Orbital invariance of geminal amplitudes: the assumption that all pairs of one spin share one amplitude

On "the energy".
Take a closed-shell determinant with real occupied orbitals and Fock operator F, in atomic units. Let O project on the occupied space, which F maps into itself, and put Q = (1 − O₁)(1 − O₂). One correlation factor, f(r₁₂) = −exp(−γr₁₂)/γ, with slope 1 at coalescence, serves all pairs. The normalised, spin-adapted occupied pair |J⟩ receives the first-order function Σ_I Qf|I⟩C(I,J). We include no conventional double excitations and take the energy at second order. The singlet part of the Hylleraas functional is

E[C] = tr(CᵀHC) − tr(CᵀXCΦ) + 2 tr(CᵀV).   (1)

Here H, X, V and Φ are the matrices of fQ(F₁ + F₂)Qf, fQf, fQ(1/r₁₂) and F₁ + F₂ between occupied pairs. The triplet part has the same form and weight 3. Since Φ keeps the off-diagonal Fock elements, (1) applies to noncanonical orbitals too.

On "the full tensor is covariant".
An orthogonal mixing U of the occupied orbitals leaves F and Q unchanged and induces an orthogonal matrix R on the pairs. Each of the four matrices M becomes RᵀMR. The traces in (1) keep their values if C becomes RᵀCR. The full ansatz admits every C, hence also the transformed one, so its minimum is invariant.

On "the fixed amplitudes are unchanged": here the assumption enters.
The tensor c(ij,kl) = (3/8)δ(i,k)δ(j,l) + (1/8)δ(i,l)δ(j,k) is 3/8 times the identity plus 1/8 times the exchange of the two orbitals. It equals 1/2 on singlet pairs and 1/4 on triplet pairs. The step RᵀCR = C follows because C is a multiple of the unit matrix in each spin block. The cusp values play no part in this step; what it uses is that the amplitude does not depend on the pair.

On dropping that assumption.
The diagonal ansatz gives each pair its own amplitude. Mix two orbitals a and b into p = a cos θ + b sin θ and q = −a sin θ + b cos θ, and write S = sin 2θ, K = cos 2θ. Denote the normalised singlet pairs by aa, bb, ab, and put e₊ = (aa + bb)/√2 and e₋ = (aa − bb)/√2. Then

pp = (e₊ + K e₋ + S ab)/√2,
qq = (e₊ − K e₋ − S ab)/√2,
pq = −S e₋ + K ab.   (2)

A matrix with diagonal entries k₁, k₂, k₃ on aa, bb, ab acquires the off-diagonal elements

C(pp,qq) = S²(k₁ + k₂ − 2k₃)/4,
C(pp,pq) = S[k₂ − k₁ − K(k₁ + k₂ − 2k₃)]/(2√2).

For S ≠ 0 both vanish if and only if k₁ = k₂ = k₃. The diagonal ansatz in p, q therefore searches a different set of functions from the one in a, b.

On "large separation".
Let a and b now be the localised orbitals of two H₂ molecules, with orbital energies ε_a and ε_b. The molecules may differ, for example in bond length. We take the limit in which overlap and Fock coupling vanish. Because f decays, Qf|ab⟩ vanishes for both spins, and the triplet drops out. On aa, bb, ab,

H = diag(H_a, H_b, 0), X = diag(X_a, X_b, 0),
V = diag(V_a, V_b, 0), Φ = diag(2ε_a, 2ε_b, ε_a + ε_b).

Define B_a = H_a − 2ε_aX_a and c_a = −V_a/B_a, and likewise for b. With C₀ = diag(c_a, c_b, 0), completing the square in (1) gives

E[C] = E_full + Σ w(I,J)[C(I,J) − C₀(I,J)]²,
E_full = −V_a²/B_a − V_b²/B_b.   (3)

The sum runs over the rows I = aa, bb and all three columns J. The weights are w(I,J) = H(I,I) − X(I,I)Φ(J,J), and we require them to be positive. The full minimum is then the sum of the monomer minima. The fixed energy is additive as well:

E_fixed = E_full + B_a(1/2 − c_a)² + B_b(1/2 − c_b)².   (4)

On "size consistent in localised orbitals".
A monomer has one pair, so its diagonal and full ansätze coincide. The size-consistency error of the dimer is thus ΔE(θ) = E_diag(θ) − E_full, the minimum of the sum in (3) over matrices that are diagonal in the pairs (2).

Such matrices are symmetric, so ΔE = 0 requires aa and bb to be eigenvectors with eigenvalues c_a and c_b. If c_a ≠ c_b, one of these eigenvalues is simple, the space being three-dimensional. Its eigenvector must then be pp, qq or pq, which by (2) forces S = 0. Conversely, for S = 0 the two amplitudes can be set separately, and for c_a = c_b one common amplitude reaches the minimum at every θ.

Localisation is therefore necessary and sufficient when the monomers have different optimal amplitudes. For two identical molecules, with this decaying f and in this limit, delocalised orbitals give no error.

On the first correction.
Treat the differences between the monomers as small quantities of first order. Write c_a = c₀ + δ and c_b = c₀ − δ, and give pp, qq, pq the amplitudes c₀ + x + d, c₀ + x − d, c₀ + y. The sum in (3) is already of second order, so at leading order all weights may be replaced by one value B. The sum is then B times the squared norm of two rows, and it can be evaluated in the basis e₊, e₋, ab. By (2) the rows of C − C₀ are

e₊: (x, dK − δ, dS),
e₋: (dK − δ, xK² + yS², (x − y)KS).

Their squares add up to

(1 + K²)x² + S²y² + 2(dK − δ)² + d²S².

The minimum lies at x = y = 0 and d = 2Kδ/(1 + K²), and equals 2δ²S²/(1 + K²). To this order we may choose B = 2μ, where μ = B_aB_b/(B_a + B_b). Hence

ΔE(θ) ≈ μ(c_a − c_b)² sin²2θ/(1 + cos²2θ).   (5)

The correction is positive and quadratic in the amplitude difference, and it starts as 2μ(c_a − c_b)²θ².

At θ = π/4, equation (5) holds without the expansion. There (2) makes C(aa,aa) = C(bb,bb) for any three amplitudes, while equal amplitudes remove all off-diagonal elements. What remains is the minimum of B_a(c − c_a)² + B_b(c − c_b)² over c, which is μ(c_a − c_b)².

On the integrals for a model H₂.
Represent each molecule by the Fock operator −∇²/2 + ω²r²/2 plus a constant that sets ε. Its orbital density is (ω/π)^(3/2) exp(−ωr²). Let ⟨…⟩ denote the average over this density for both electrons. Averaging 1/r₁₂ and f over electron 2 alone gives

v(r) = erf(√ω r)/r,
m(r) = −exp(γ²/(4ω)) [φ(r) − φ(−r)]/(2γr),
with φ(r) = (r + γ/(2ω)) exp(γr) erfc(γ/(2√ω) + √ω r).

Then Qf|aa⟩ = u|aa⟩, where u = f − m(r₁) − m(r₂) + ⟨f⟩. Partial integration turns B into ⟨|∇₁u|² + |∇₂u|²⟩/2. Since the average of ∇₁f over electron 2 is ∇m,

X = ⟨f²⟩ − 2⟨m²⟩ + ⟨f⟩²,
V = ⟨f/r₁₂⟩ − 2⟨mv⟩ + ⟨f⟩⟨1/r₁₂⟩,
B = ⟨f′²⟩ − ⟨m′²⟩,

with primes for radial derivatives. Each average is one radial integral, because the vector between the electrons has the density (ω/(2π))^(3/2) exp(−ωr₁₂²/2).

On the size of the correction.
Assume γ = 1.0, ω_a = 0.65, ω_b = 0.55, ε_a = −0.60 and ε_b = −0.55, all in atomic units. The numbers that follow belong to this model.

Molecule a: X = 0.0140, V = −0.0433, B = 0.0462, c = 0.9359.
Molecule b: X = 0.0132, V = −0.0392, B = 0.0394, c = 0.9938.

All six weights are positive. The two invariant energies are E_full = −2.16 eV and E_fixed = −1.66 eV.

At θ = π/8, equation (5) gives 0.647 meV. Minimising (1) over the three diagonal amplitudes, without expansion, gives 0.649 meV; the two agree within 2 percent. At θ = π/4 the error is 1.94 meV, or 0.090 percent of |E_full|.

Equation (5) and its small-angle form are compared in the plot with the unexpanded minima of the model at θ = π/8 and π/4, all in units of μ(c_a − c_b)² = 1.94 meV. The error vanishes in localised orbitals and at first grows quadratically with the mixing angle. The curve of (5) then levels off and reaches its maximum for the fully delocalised orbitals at θ = π/4, where it is exact.

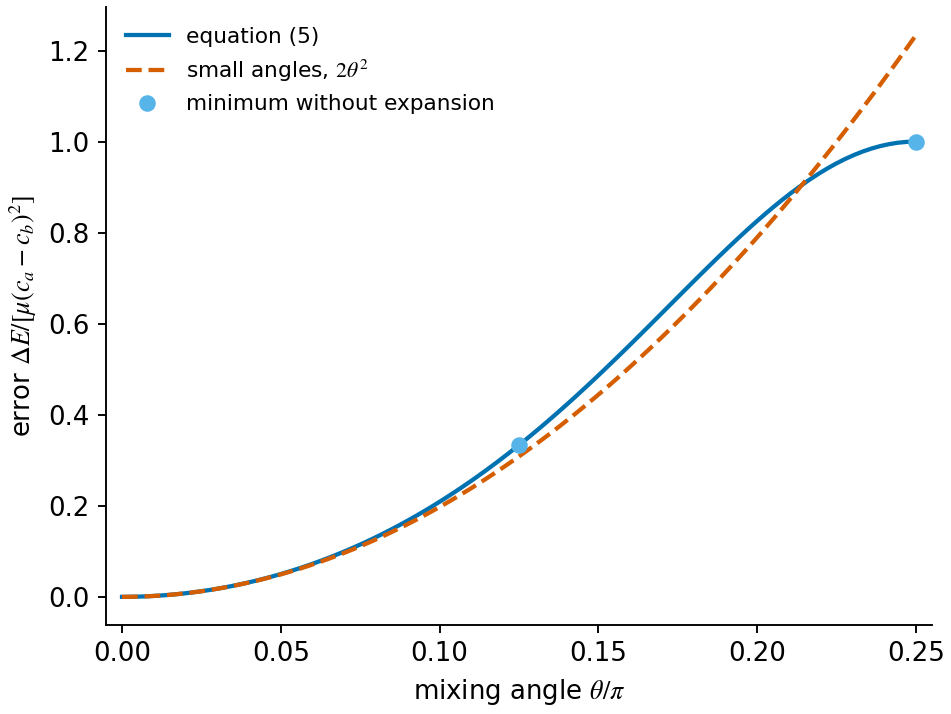

The fixed amplitudes are one admissible diagonal choice in any orbitals, so E_full ≤ E_diag(θ) ≤ E_fixed. In the model the error at θ = π/4 is smaller than the gap E_fixed − E_full = 501 meV. By (4), however, that gap is a sum of monomer terms and cancels when the fixed-amplitude monomer energies are subtracted from the dimer energy. ΔE(θ) survives the corresponding subtraction and appears as a spurious repulsion at infinite separation.